# Sutherland's viscosity law from a weak attraction

**Claim.** Identical rigid spheres of diameter $\sigma$ carry the attractive tail

$$V(r)=-\varepsilon\left(\frac{\sigma}{r}\right)^6,\qquad r>\sigma ,$$

so $\varepsilon$ is the depth at contact. To first order in $x=\varepsilon/kT$, the collision integral for viscosity, divided by its rigid-sphere value, is

$$\Omega^*=1+\frac{S}{T},\qquad S=\left(\frac{15\pi^2}{8}-\frac{55}{3}\right)\frac{\varepsilon}{k}.$$

The bracket equals 0.1722.

## Common ground

Let $m$ be the molecular mass, $m_r=m/2$ the reduced mass, $g$ the relative speed at infinite separation, $E=m_rg^2/2$ and $\gamma^2=E/kT$. With impact parameter $b$ and deflection angle $\chi$, the first Chapman–Enskog approximation to the viscosity is

$$\mu=\frac{5}{16\sigma^2}\sqrt{\frac{mkT}{\pi}}\,\frac{1}{\Omega^*},\qquad
\Omega^*=\frac{1}{3}\int_0^\infty e^{-\gamma^2}\gamma^7\,\frac{Q}{Q_0}\,d\gamma,$$

$$Q=2\pi\int_0^\infty \sin^2\!\chi\; b\,db .$$

For bare rigid spheres $Q_0=2\pi\sigma^2/3$. Since $\int_0^\infty e^{-\gamma^2}\gamma^7d\gamma=3$, they give $\Omega^*=1$.

**Predict:** if $\Omega^*=1+S/T$, how steeply does $\mu$ rise with $T$?

Substitution gives

$$\mu\propto\frac{T^{3/2}}{T+S},\qquad
\frac{d\ln\mu}{d\ln T}=\frac32-\frac{T}{T+S}=\frac12+\frac{S}{T+S}.$$

What remains is to derive $\Omega^*$.

## Route 1: perturb the deflection angle

### Which pairs touch?

Put $\delta=\varepsilon/E$. A pair reaches separation $r$ if $b^2\le r^2+\delta\sigma^6/r^4$ holds all the way in. For $\delta<1/2$ the right side increases with $r$ outside the sphere, so contact requires

$$b^2<\sigma^2(1+\delta).$$

Pairs that miss are deflected by an angle of order $\delta$, which falls as $b^{-6}$ at large $b$. Their $\sin^2\chi$ therefore contributes at order $\delta^2$ and drops out.

For pairs that touch, let $\psi$ be the angle between the relative velocity and the line of centres at contact, with $s=\sin\psi$ and $c=\cos\psi$. Conservation of energy and angular momentum gives $b=\sigma\sqrt{1+\delta}\,s$.

**Predict:** the attraction enlarges the target. Does it also change the deflection at fixed $\psi$?

It does. With $u=\sigma/r$, the deflection is $\chi=\pi-2\Theta$, where

$$\Theta=\int_0^1\frac{\sqrt{1+\delta}\;s\,du}{\sqrt{1-(1+\delta)s^2u^2+\delta u^6}} .$$

At $\delta=0$ this is $\psi$. Expanding at fixed $\psi$ gives $\Theta=\psi+\delta\,\Theta_1$ with

$$\Theta_1=\frac{s}{2}\int_0^1\frac{1-u^6}{(1-s^2u^2)^{3/2}}\,du .$$

### The cross-section

Since $b\,db=\sigma^2(1+\delta)\,sc\,d\psi$,

$$\frac{Q}{Q_0}=3(1+\delta)\int_0^{\pi/2}\sin^2(2\Theta)\,sc\,d\psi=1+A\delta,$$

$$A=1+24\int_0^{\pi/2}s^2c^2(1-2s^2)\,\Theta_1\,d\psi .$$

The leading 1 is the enlarged target; the integral is the bending of the paths.

To evaluate it, expand $(1-s^2u^2)^{-3/2}=\sum_n \frac{(3/2)_n}{n!}(su)^{2n}$, where $(3/2)_n$ is the rising factorial. Three results are needed:

$$\int_0^1(1-u^6)u^{2n}du=\frac{6}{(2n+1)(2n+7)},$$

$$\int_0^1 s^{2n+3}\sqrt{1-s^2}\,(1-2s^2)\,ds=-\frac{2n+1}{2(2n+7)}\,B\!\left(n+2,\tfrac32\right),$$

$$\frac{(3/2)_n}{n!}\,B\!\left(n+2,\tfrac32\right)=\frac{4(n+1)}{(2n+3)(2n+5)} .$$

Here $B$ is the beta function. Together they give

$$A=1-144\sum_{n=0}^{\infty}\frac{n+1}{(2n+3)(2n+5)(2n+7)^2}.$$

Each term of the sum equals

$$\frac12\left[-\frac{1}{32(2n+3)}+\frac{3}{8(2n+5)}-\frac{11}{32(2n+7)}-\frac{5}{8(2n+7)^2}\right].$$

The first three pieces telescope to $7/120$ inside the bracket. The last uses $\sum_n(2n+7)^{-2}=\pi^2/8-1-1/9-1/25$. The sum is therefore $\frac12\left(\frac79-\frac{5\pi^2}{64}\right)$, and

$$A=\frac{45\pi^2}{8}-55 .$$

Its value is 0.5165. Path bending thus removes part of the increase due to the larger target.

### The thermal average

**Predict:** what is the average of $\delta=x/\gamma^2$ with weight $e^{-\gamma^2}\gamma^7$?

Since $\int_0^\infty e^{-\gamma^2}\gamma^5d\gamma=1$, it is $x/3$. Hence

$$\Omega^*=1+\frac{A}{3}\,\frac{\varepsilon}{kT},$$

which is the claim. The slow range $E<2\varepsilon$, where the expansion is not available, does not alter this order. Its weight is of order $x^4$, and $Q$ grows there no faster than $(\varepsilon/E)^{1/3}$.

## Route 2: start from contact in a thermal gas

This route follows velocities outward from the moment of contact and replaces the deflection integral by impulses.

### What does a collision change?

Let $\mathbf g$ and $\mathbf g'$ be the relative velocities long before and long after a collision. The tensor $\mathbf D=\mathbf g'\mathbf g'-\mathbf g\mathbf g$ satisfies

$$\mathbf D:\mathbf D=2g^4\sin^2\chi .$$

The integrand of $\Omega^*$ is therefore the collision flux, proportional to $\gamma^3e^{-\gamma^2}b\,db\,d\gamma$, times $\mathbf D:\mathbf D$. Pairs that never touch have $\mathbf D$ of order $\varepsilon$, so they enter at second order.

Let $\mathbf n$ be the line of centres at contact and $\mathbf t$ the tangential direction in the collision plane. The outgoing path and the time-reversed incoming path are mirror images about $\mathbf n$. If $\mathbf g'$ has components $g_n,g_t$, then

$$\mathbf D=2g_ng_t(\mathbf n\mathbf t+\mathbf t\mathbf n),\qquad \mathbf D:\mathbf D=8g_n^2g_t^2 .$$

**Predict:** how does the attraction alter the population of pairs at contact?

In equilibrium their density gains the Boltzmann factor $e^x$, while their velocities stay Maxwellian. Let $w$ be the relative speed at contact, $q^2=m_rw^2/2kT$, $w_n=wc$ and $w_t=ws$. Then

$$\Omega^*=e^x\,\frac{\langle g_n^2g_t^2\rangle}{\langle w_n^2w_t^2\rangle},$$

where the brackets denote integration over $q^3e^{-q^2}\,sc\,dq\,d\psi$.

### The impulse on the way out

Write $\mathbf g'=\mathbf w+\mathbf a$. To first order $\mathbf a$ is the impulse per unit reduced mass along the straight outgoing path. Energy conservation gives its component along the path:

$$a_\parallel=-\frac{\varepsilon}{m_rw}.$$

For the perpendicular component, let $\theta$ be the angle between the separation vector and the path. On the straight line $r=\sigma s/\sin\theta$, and $\theta$ falls from $\psi$ to 0. The inward force $6\varepsilon\sigma^6/r^7$ has perpendicular part $\sin\theta$ times itself, so

$$a_\perp=\frac{\varepsilon}{m_rw}\,\frac{6}{s^6}\int_0^\psi\sin^6\theta\,d\theta .$$

It points toward larger $\psi$. Resolving $\mathbf a$ along $\mathbf n$ and $\mathbf t$,

$$g_n^2g_t^2=w_n^2w_t^2+2w^3sc\left[2sc\,a_\parallel+(1-2s^2)a_\perp\right].$$

### The average

The denominator is proportional to $3\cdot\frac1{12}=\frac14$. The correction contains $\int_0^\infty q^5e^{-q^2}dq=1$. Together with $e^x=1+x$ this gives

$$\Omega^*=1+x-\frac{2x}{3}+24\,Y x,$$

$$Y=\int_0^{\pi/2}\frac{c^2(1-2s^2)}{s^4}\int_0^\psi\sin^6\theta\,d\theta\,d\psi .$$

**Predict:** which order of integration is easier?

Do $\psi$ first, from $\theta$ to $\pi/2$:

$$Y=\int_0^{\pi/2}\sin^6\theta\left[\frac{\cot^3\theta}{3}-2\cot\theta+2\left(\frac{\pi}{2}-\theta\right)\right]d\theta .$$

The three pieces are $\frac1{36}$, $-\frac13$ and $\frac{5\pi^2}{64}-\frac{17}{36}$, so $Y=\frac{5\pi^2}{64}-\frac79$. Therefore

$$\Omega^*=1+\left(\frac13+24Y\right)x=1+\left(\frac{15\pi^2}{8}-\frac{55}{3}\right)\frac{\varepsilon}{kT}.$$

This is again the claim.

## What each route assumes

**Both routes** assume a dilute gas with binary, classical, elastic collisions between structureless spheres, the first Chapman–Enskog approximation, the $r^{-6}$ tail, and $\varepsilon\ll kT$.

**Route 1** also assumes that the deflection angle can be expanded in $\varepsilon/E$ at fixed contact angle. The thermal weight $\gamma^7$ keeps the slow pairs out of the first-order result.

**Route 2** also assumes equilibrium statistics for pairs at contact and impulses taken along straight paths. Contacts with kinetic energy of order $\varepsilon$ have a joint weight of order $x^4$ and are left out.

## Use the premise as a test

Take a model vapour of such spheres with the molecular mass of water, 18.015 amu, an assumed diameter of 0.30 nm and an assumed contact depth $\varepsilon/k$ of 100 K. At 400 K, $x$ is 0.250. The law gives $S$ = 17.2 K, a viscosity of 2.41 × 10⁻⁵ Pa s and a local exponent of 0.541.

**Predict:** suppose instead that a Sutherland formula for a vapour carries an assumed $S$ of 500 K. Can this $S$ be read as a weak contact depth at 400 K?

Inverting the result gives $\varepsilon/k$ = 2900 K, so $\varepsilon/kT$ would be 7.26 at 400 K. It stays above 1 until $T$ reaches 2900 K. The premise $\varepsilon\ll kT$ fails over that whole range. The formula still has the local exponent 1.06 at 400 K, because that follows from its algebraic form, but this derivation does not justify reading its $S$ as a contact depth there.

The local exponent $d\ln\mu/d\ln T$ is plotted against temperature for two fixed values of $S$: 17.2 K, from the contact depth $\varepsilon/k$ = 100 K, and the assumed 500 K. Both curves fall toward the rigid-sphere value 1/2 as $T$ rises, but the weak attraction stays close to it while the larger $S$ remains well above it. The upper curve lies entirely in the range where $\varepsilon\ll kT$ fails, so its smooth shape is no evidence for a weak contact depth.

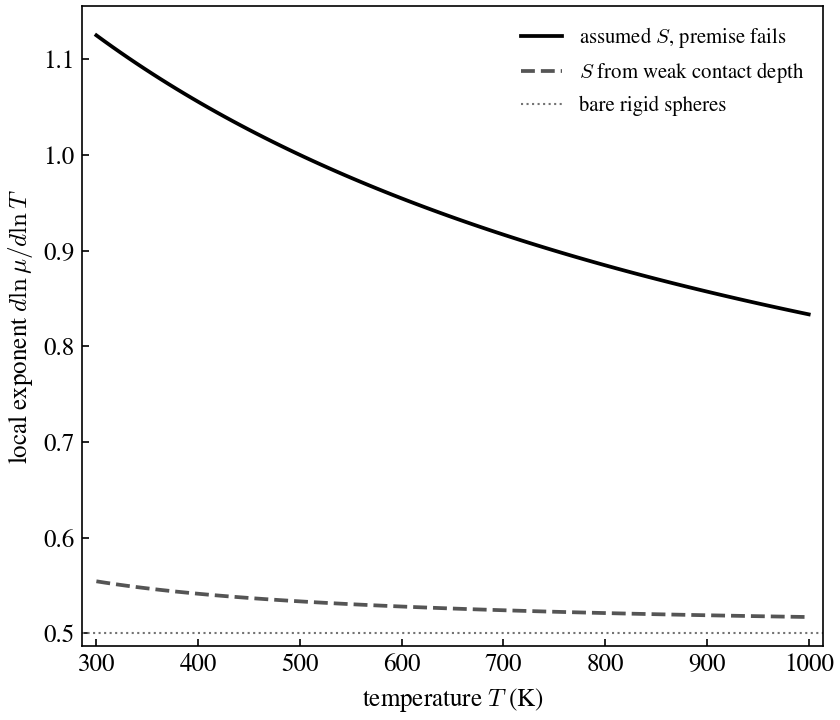

